# The slow-etch pH of an indium hydroxide film on InSb

**Student:** If the film dissolves as In³⁺ in acid and as In(OH)₄⁻ in base, the slowest etching must be where the two concentrations are equal.

**Lecturer:** Let's test that on a model. Solid In(OH)₃ is in equilibrium with two dissolved species:

$$\mathrm{In(OH)_3(s)+3H^+\rightleftharpoons In^{3+}+3H_2O},\qquad s_3=Ah^3$$

$$\mathrm{In(OH)_3(s)+H_2O\rightleftharpoons In(OH)_4^-+H^+},\qquad s_4=\frac{B}{h}$$

Here $h$ is the H⁺ concentration, set by a buffer. Temperature is fixed, and water activity and all activity coefficients are one. With $h$ in mol/L, pH $=-\log_{10}h$.

**Student:** Why two species?

**Lecturer:** One charged species gives a single power of $h$, which is monotonic. Two of opposite charge are the fewest that give a minimum. For $S=s_3+s_4$,

$$\frac{dS}{dh}=3Ah^2-\frac{B}{h^2}=0\quad\Rightarrow\quad h_*=\left(\frac{B}{3A}\right)^{1/4}.$$

There $Ah_*^3=B/(3h_*)$, so

$$S_*=\frac{B}{3h_*}+\frac{B}{h_*}=\frac{4B}{3h_*}.$$

At the minimum $s_4=3s_3$, so the concentrations are not equal.

**Student:** Show me numbers.

**Lecturer:** Take assumed constants $A=$ 10⁵ L²/mol² and $B=$ 10⁻¹⁷ mol²/L². The results belong to this model:

| Point | pH | $s_3$ (mol/L) | $s_4$ (mol/L) | $S$ (mol/L) |
|---|---|---|---|---|
| Minimum | 5.62 | 1.39 × 10⁻¹² | 4.16 × 10⁻¹² | 5.55 × 10⁻¹² |
| Equal concentrations | 5.50 | 3.16 × 10⁻¹² | 3.16 × 10⁻¹² | 6.32 × 10⁻¹² |

Your point lies on the acid side, and its solubility is 1.14 times the minimum.

The minimum of $S$ lies at a higher pH than the crossing of $s_3$ and $s_4$, as the plot of all three against pH shows, with $A=$ 10⁵ L²/mol² and $B=$ 10⁻¹⁷ mol²/L² held fixed. At the crossing $s_3$ falls more steeply than $s_4$ rises, so $S$ is still decreasing there.

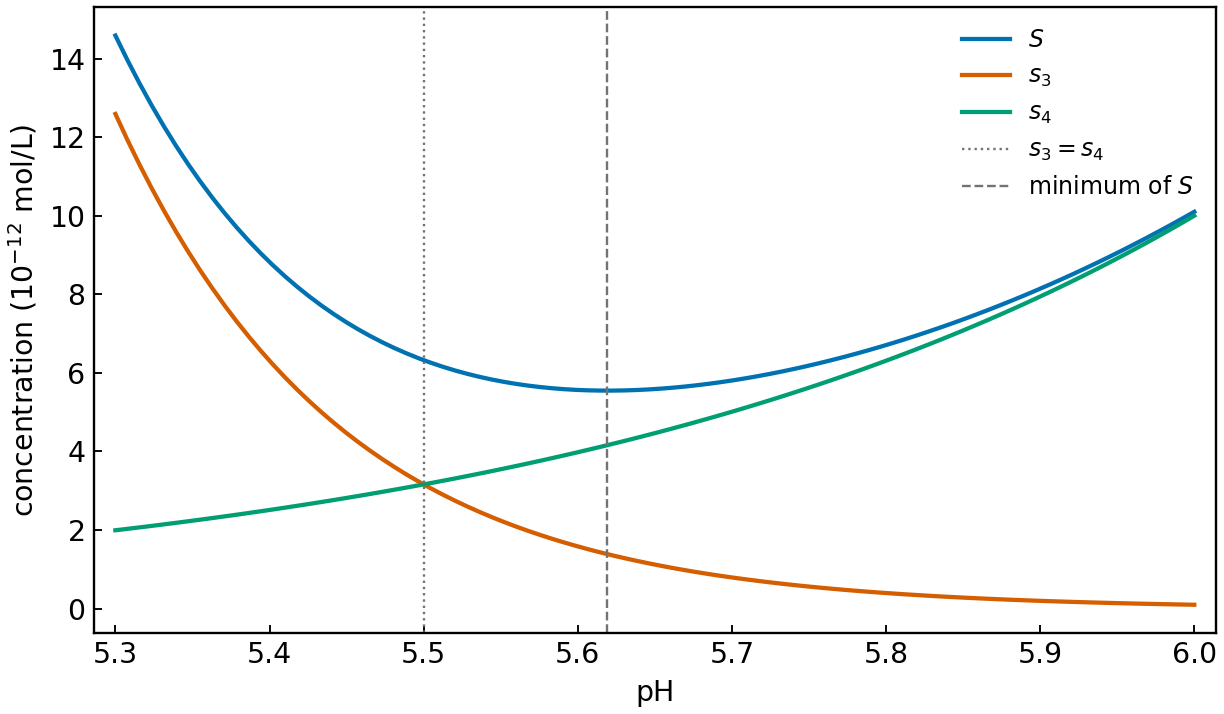

**Student:** But solubility is an equilibrium quantity. Etching is a rate.

**Lecturer:** So we need a rate premise. Let the film have steady thickness, let indium leave InSb only through it, and let antimony removal not limit the etch. The solution at the film is saturated, the bulk contains no indium, and pH is uniform. Both species cross the boundary layer by diffusion with the same transfer coefficient $k$. The indium flux is then $J=kS$, and each indium atom removed corresponds to one InSb formula unit. The etch rate is therefore least at $h_*$. With $x=h/h_*$,

$$\frac{J}{J_*}=\frac{1}{4}\left(x^3+\frac{3}{x}\right).$$

One pH unit to the acid side multiplies the rate by 250; one unit to the alkaline side multiplies it by 7.50.

**Student:** And if the transfer coefficients differ?

**Lecturer:** Then $J=k_3Ah^3+k_4B/h$. Replace $A$ by $k_3A$ and $B$ by $k_4B$: the slowest etching moves to $h_*(k_4/k_3)^{1/4}$, while the solubility minimum stays at $h_*$.

**Student:** Is the factor 3 peculiar to this model?

**Lecturer:** It comes from the charges. For mononuclear indium(III) species whose only ligands are water and hydroxide, with charge $z$ and in equilibrium with the neutral hydroxide, $s_z=C_zh^z$ with $C_z>0$. Hence

$$\frac{dS}{d\ln h}=\sum_z z\,s_z,\qquad \frac{d^2S}{d(\ln h)^2}=\sum_z z^2s_z.$$

If both signs of charge occur, the first derivative runs from negative to positive as $h$ rises, and the second is positive. There is therefore one minimum, where the dissolved indium has zero mean charge. Our model gives $3s_3-s_4=0$, which is the same condition as $h_*^4=B/(3A)$.